\section*{Growth-rate ceiling set by a low-volatility scandium or yttrium source}

\subsection*{Statement}

A film of $\mathrm{M}_x\mathrm{Al}_{1-x}\mathrm{N}$, with M standing for Sc or Y, grows from the vapour. The metal M is brought to it by a carrier gas that passes over a condensed precursor in a source vessel. Amounts are counted in moles and flows in moles per unit time. Three premises define the problem.

\begin{enumerate}
\item \emph{Source.} The gas leaving the vessel is an ideal mixture of carrier and precursor at the total pressure $P$ of the vessel. The carrier passes through at the molar flow $F$ and is neither consumed nor retained. Each precursor molecule contains one atom of M and leaves as vapour. Its partial pressure obeys $p\le p_v<P$, where $p_v$ is the vapour pressure at the source temperature. The source is called saturated when $p=p_v$.
\item \emph{Capture.} A fraction $e$ of the M atoms leaving the source, with $0<e\le1$, is captured on the deposition area $A$. A captured atom is counted once, and it may enter the film or be lost again. The film has no other supply of M.
\item \emph{Film.} Growth is steady and uniform over $A$. The rate $R$ is the thickness gained per unit time, $x>0$ is the fraction of cation sites occupied by M, and $V$ is the volume of film per mole of formula units, that is, per mole of cation sites.
\end{enumerate}

Under these premises the growth rate obeys
\begin{equation}
R\le R_{\max}=\frac{e\,V F\,p_v}{(P-p_v)\,A\,x}.
\label{eq:ceiling}
\end{equation}
Equality holds when the source is saturated and every captured atom stays in the film. If either condition fails, the inequality is strict.

A model with one unknown for each of three cells (source vessel, growth chamber and adsorbed layer) has the closed solution
\begin{equation}
R=s\,g\,R_{\max},\qquad 0<s<1,\qquad 0<g\le1.
\label{eq:main}
\end{equation}
Here $s$ is the delivered precursor flow divided by that of a saturated source, and $g$ is the fraction of captured atoms that enter the film. The model reaches the ceiling in the limit of fast evaporation and no desorption, so the bound \eqref{eq:ceiling} cannot be lowered without further premises.

\subsection*{Proof of the general bound}

Let $n$ be the molar flow of precursor out of the vessel. By Dalton's law its mole fraction in the outgoing gas equals $p/P$, so that
\begin{equation}
\frac{n}{F+n}=\frac{p}{P},\qquad n=\frac{F\,p}{P-p}.
\label{eq:dalton}
\end{equation}
The denominator $P-p$ is the partial pressure of the carrier. The derivative $\mathrm{d}n/\mathrm{d}p=FP/(P-p)^2$ is positive, and $n$ therefore takes its largest value at saturation:
\begin{equation}
n\le n_{\mathrm{sat}}=F\,r,\qquad r=\frac{p_v}{P-p_v}.
\label{eq:nsat}
\end{equation}

In a time $\mathrm{d}t$ the film gains the volume $AR\,\mathrm{d}t$. This volume contains $AR\,\mathrm{d}t/V$ moles of cation sites, of which the fraction $x$ hold M. In a steady state no store of M is being emptied, so the film cannot take up M faster than it is captured:
\begin{equation}
\frac{xAR}{V}\le e\,n\le e\,n_{\mathrm{sat}}.
\label{eq:chain}
\end{equation}
Multiplication by $V/(Ax)$ gives \eqref{eq:ceiling}. The first inequality in \eqref{eq:chain} becomes an equality when no captured atom is lost, and the second when the source is saturated. No reaction mechanism and no property of the aluminium or nitrogen supply has been used, so the proof applies to Sc and Y alike.

\subsection*{The three-cell model}

The model is written for Sc. Its unknowns are the partial pressure $p$ in the source vessel, the mole fraction $y$ of precursor in the growth chamber, and the amount $N$ of adsorbed Sc per unit area. Both gas cells are well mixed, all coefficients are constant, and each cell is in a steady state.

\paragraph{Source vessel.} The net evaporation rate is taken to be $\kappa\,(p_v-p)$, with a positive evaporation conductance $\kappa$. What evaporates is carried away according to \eqref{eq:dalton}:
\begin{equation}
n=\kappa\,(p_v-p)=\frac{F\,p}{P-p}.
\label{eq:source}
\end{equation}

\paragraph{Growth chamber.} The precursor leaves the chamber gas by three routes. The exhaust removes it at the rate $Qy$, where $Q$ is the total molar flow out of the chamber. The walls take it up irreversibly at the rate $C_w y$, and the deposition area captures it at the rate $C_s y$. The conductances $C_w$ and $C_s$ have the dimension of a molar flow. A make-up gas holds $Q$ fixed when $F$ is varied in the range $F<Q$. The balance is
\begin{equation}
n=(Q+C_w+C_s)\,y.
\label{eq:chamber}
\end{equation}

\paragraph{Adsorbed layer.} An adsorbed Sc atom enters the film with the rate constant $k_i>0$ or desorbs with the rate constant $k_d\ge0$. Desorbed Sc leaves in a form that is not captured again. Hence
\begin{equation}
C_s\,y=A\,(k_i+k_d)\,N,
\label{eq:surface}
\end{equation}
and the flux of Sc into the film is $J_{\mathrm{Sc}}=k_iN$.

\paragraph{Film.} Aluminium enters the film with a flux $J_{\mathrm{Al}}$ that is set independently and leaves the coefficients above unchanged. Nitrogen is supplied in sufficient amount to pair with every cation. The rate and the composition are then
\begin{equation}
R=V\,(J_{\mathrm{Sc}}+J_{\mathrm{Al}}),\qquad
x=\frac{J_{\mathrm{Sc}}}{J_{\mathrm{Sc}}+J_{\mathrm{Al}}}.
\label{eq:film}
\end{equation}

\subsection*{Solution in closed form}

The second equality in \eqref{eq:source} gives $p=Pn/(F+n)$. Inserting this in the first leaves one equation for $n$:
\begin{equation}
p_v=\frac{n}{\kappa}+\frac{P\,n}{F+n}.
\label{eq:pvn}
\end{equation}
Define the degree of saturation $s$ and the reduced carrier flow $u$ by
\begin{equation}
s=\frac{n}{n_{\mathrm{sat}}},\qquad u=\frac{F}{\kappa\,(P-p_v)}.
\label{eq:su}
\end{equation}
With $n=sFr$ and $P/p_v=(1+r)/r$, division of \eqref{eq:pvn} by $p_v$ gives $1=us+(1+r)s/(1+rs)$. Multiplication by $1+rs$ turns this into
\begin{equation}
u\,r\,s^2+(1+u)\,s-1=0.
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-1/(ur)$, so one root is positive and the other negative. The positive root is
\begin{equation}
s=\frac{2}{1+u+\sqrt{(1+u)^2+4ur}}.
\label{eq:s}
\end{equation}
For $u>0$ the denominator exceeds 2, so $0<s<1$ and hence $p<p_v$.

Equation \eqref{eq:chamber} gives $y=n/(Q+C_w+C_s)$, and \eqref{eq:surface} then gives $N=C_s y/[A(k_i+k_d)]$. The capture efficiency $C_s y/n$ and the retained fraction $AJ_{\mathrm{Sc}}/(C_s y)$ are therefore
\begin{equation}
e=\frac{C_s}{Q+C_w+C_s},\qquad g=\frac{k_i}{k_i+k_d},
\label{eq:eg}
\end{equation}
and the flux into the film is
\begin{equation}
J_{\mathrm{Sc}}=\frac{g\,e\,s\,n_{\mathrm{sat}}}{A}.
\label{eq:flux}
\end{equation}

The product of the two expressions in \eqref{eq:film} is $xR=VJ_{\mathrm{Sc}}$, which does not contain the aluminium flux. Raising $J_{\mathrm{Al}}$ thus raises $R$ and lowers $x$ by the same factor. A prescribed composition fixes $J_{\mathrm{Al}}=J_{\mathrm{Sc}}(1-x)/x$, and the rate becomes
\begin{equation}
R=\frac{VJ_{\mathrm{Sc}}}{x}=s\,g\,\frac{e\,V F\,p_v}{(P-p_v)\,A\,x}.
\label{eq:rate}
\end{equation}
This proves \eqref{eq:main}.

\subsection*{Comparison with the general bound}

The two inequalities of \eqref{eq:chain} appear in the model as two separate factors: the first falls short of equality by the factor $g$ and the second by the factor $s$. Setting $k_d=0$ makes $g=1$. Letting $\kappa\to\infty$ at fixed $F$, $P$ and $p_v$ sends $u$ to zero, and \eqref{eq:s} then gives $s\to1$. The model therefore comes arbitrarily close to $R_{\max}$ while satisfying all three premises, which proves that the bound cannot be lowered.

For finite $\kappa$, division of \eqref{eq:quadratic} by $s$ gives $1/s=1+u+urs$. Since $0<s<1$, it follows that
\begin{equation}
\frac{1}{1+u+ur}<s<\frac{1}{1+u}.
\label{eq:bracket}
\end{equation}
The ratio of the upper to the lower limit is $1+ur/(1+u)$, which is less than $1+r$. For a source of low volatility, meaning $r\ll1$, the form $s\approx1/(1+u)$ thus holds with a relative error below $r$.

The model also contains a second ceiling. Equation \eqref{eq:source} gives $n<\kappa p_v$ for any carrier flow and any total pressure, so
\begin{equation}
R<R_{\mathrm{ev}}=\frac{g\,e\,V\kappa\,p_v}{A\,x}=\frac{g\,R_{\max}}{u},
\label{eq:evap}
\end{equation}
where the last form uses $n_{\mathrm{sat}}/u=\kappa p_v$. Dividing $1/s=1+u+urs$ by $gR_{\max}$ joins the two ceilings in one relation:
\begin{equation}
\frac{1}{R}=\frac{1}{g\,R_{\max}}+\frac{1+rs}{R_{\mathrm{ev}}}.
\label{eq:series}
\end{equation}
The second term divided by the first is $u(1+rs)$. For $r\ll1$ the rate is accordingly set by the amount of vapour that the carrier can hold when $u\ll1$, and by evaporation when $u\gg1$.

The left side of \eqref{eq:quadratic} increases with both $u$ and $s$, so $s$ falls as $F$ rises. The right side of \eqref{eq:pvn} increases with $n$ and decreases with $F$, so $n$ rises with $F$. At fixed $e$ and $x$, a larger carrier flow therefore gives a higher rate that is a smaller fraction of $R_{\max}$.

\subsection*{Numbers for a ScAlN barrier}

A transistor barrier of thickness $d=10$~nm and Sc fraction $x=0.1$ is to be grown on an area $A=80$~cm$^2$. The source is held at $P=30000$~Pa, with a carrier flow $F=1.5 \times 10^{-4}$~mol/s. The following parameters are assumed, and all results below belong to the model so defined.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value\\
\hline
Vapour pressure & $p_v$ & $2$ Pa\\
Molar volume of the film & $V$ & $13$ cm$^3$/mol\\
Evaporation conductance & $\kappa$ & $3.0 \times 10^{-8}$ mol/(s\,Pa)\\
Exhaust flow & $Q$ & $0.0080$ mol/s\\
Wall conductance & $C_w$ & $0.0010$ mol/s\\
Capture conductance & $C_s$ & $0.0010$ mol/s\\
Incorporation rate constant & $k_i$ & $9$ s$^{-1}$\\
Desorption rate constant & $k_d$ & $1$ s$^{-1}$\\
\hline
\end{tabular}
\end{center}

\paragraph{Ceiling.} Equation \eqref{eq:nsat} gives $r=6.67 \times 10^{-5}$ and $n_{\mathrm{sat}}=1.00 \times 10^{-8}$~mol/s, and \eqref{eq:eg} gives $e=0.100$. The ceiling \eqref{eq:ceiling} is $R_{\max}=0.0163$~nm/s. Any process that meets the three premises with these values needs at least $d/R_{\max}=615$~s to grow the barrier.

\paragraph{Model rate.} The reduced flow is $u=0.167$, so that $s=0.857$, and the retained fraction is $g=0.900$. The three unknowns take the values $p=1.71$~Pa, $y=8.57 \times 10^{-7}$ and $N=1.07 \times 10^{-8}$~mol/m$^2$. The Sc flux is $J_{\mathrm{Sc}}=9.64 \times 10^{-8}$~mol/(m$^2$\,s), and the prescribed composition requires $J_{\mathrm{Al}}=8.68 \times 10^{-7}$~mol/(m$^2$\,s). The film grows at $R=0.0125$~nm/s, which is the fraction $sg=0.771$ of the ceiling, and the barrier takes $798$~s.

\paragraph{Dependence on carrier flow.} In the next table $F$ is varied, the aluminium flux is adjusted to keep $x$ fixed, and all other inputs are unchanged.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (mol/s) & $u$ & $s$ & $R_{\max}$ (nm/s) & $R$ (nm/s) & $R/R_{\max}$\\
\hline
$1.5 \times 10^{-5}$ & $0.0167$ & $0.984$ & $0.00163$ & $0.00144$ & $0.885$\\
$5.0 \times 10^{-5}$ & $0.0556$ & $0.947$ & $0.00542$ & $0.00462$ & $0.853$\\
$1.5 \times 10^{-4}$ & $0.167$ & $0.857$ & $0.0163$ & $0.0125$ & $0.771$\\
$5.0 \times 10^{-4}$ & $0.556$ & $0.643$ & $0.0542$ & $0.0313$ & $0.579$\\
$0.0015$ & $1.67$ & $0.375$ & $0.163$ & $0.0548$ & $0.337$\\
\hline
\end{tabular}
\end{center}

The ceiling is proportional to $F$. The model rate lies below it in every row and also stays below $R_{\mathrm{ev}}=0.0877$~nm/s.

\paragraph{Requirements for a prescribed rate.} Let the rate be prescribed as $R^*=0.1$~nm/s. With the source unchanged at $F=1.5 \times 10^{-4}$~mol/s, the bound \eqref{eq:ceiling} becomes a limit on composition,
\begin{equation}
x\le\frac{e\,V n_{\mathrm{sat}}}{A\,R^*}.
\label{eq:xmax}
\end{equation}
This limit is $0.0163$, and the model gives $x=0.0125$. Both values lie below the fraction specified for the barrier.

To keep $x=0.1$ by raising the carrier flow at fixed $e$, the general bound requires $F\ge 9.23 \times 10^{-4}$~mol/s. This condition is necessary but not sufficient: here $R^*>R_{\mathrm{ev}}$, so by \eqref{eq:evap} the model does not reach $R^*$ at any admitted carrier flow.

The plot below shows the model rate and its two ceilings against the carrier flow, with $x=0.1$, $p_v=2$~Pa, $e=0.100$ and $g=0.900$ held fixed. At small flow the source is nearly saturated and $R$ runs just below $R_{\max}$; around $u=1$, at $F=9.0 \times 10^{-4}$~mol/s, evaporation takes over as the limit. The general bound goes on rising through $R^*$, whereas the model rate levels off towards $R_{\mathrm{ev}}=0.0877$~nm/s.

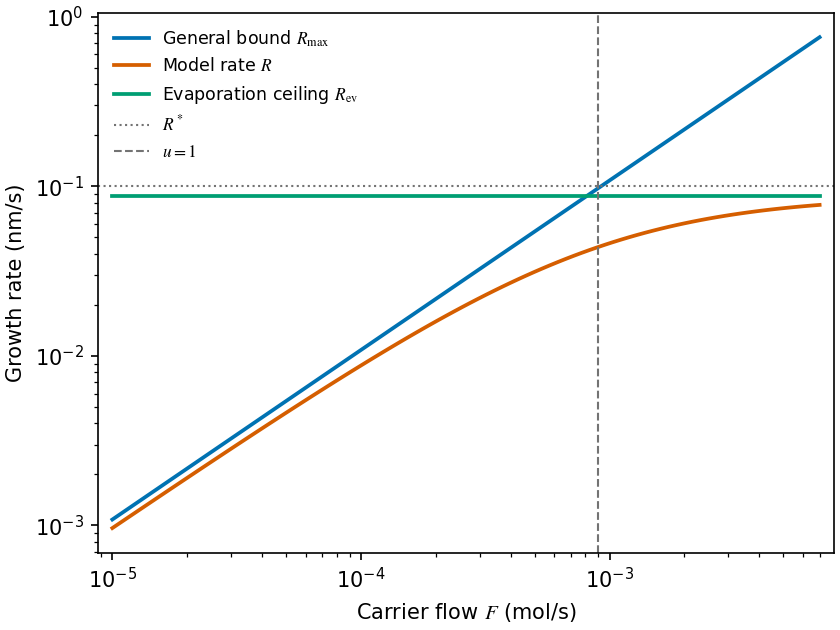

To keep the composition by raising the vapour pressure at the original flow, solve \eqref{eq:ceiling} for $p_v$:
\begin{equation}
p_v\ge P\,\frac{w}{1+w},\qquad w=\frac{x\,A\,R^*}{e\,V F}.
\label{eq:pvmin}
\end{equation}
The general bound thus requires $p_v\ge 12.3$~Pa. In the model the source must deliver $n=xAR^*/(geV)=6.84 \times 10^{-8}$~mol/s. At unchanged $\kappa$, equation \eqref{eq:pvn} gives this flow at the higher vapour pressure $p_v=15.9$~Pa.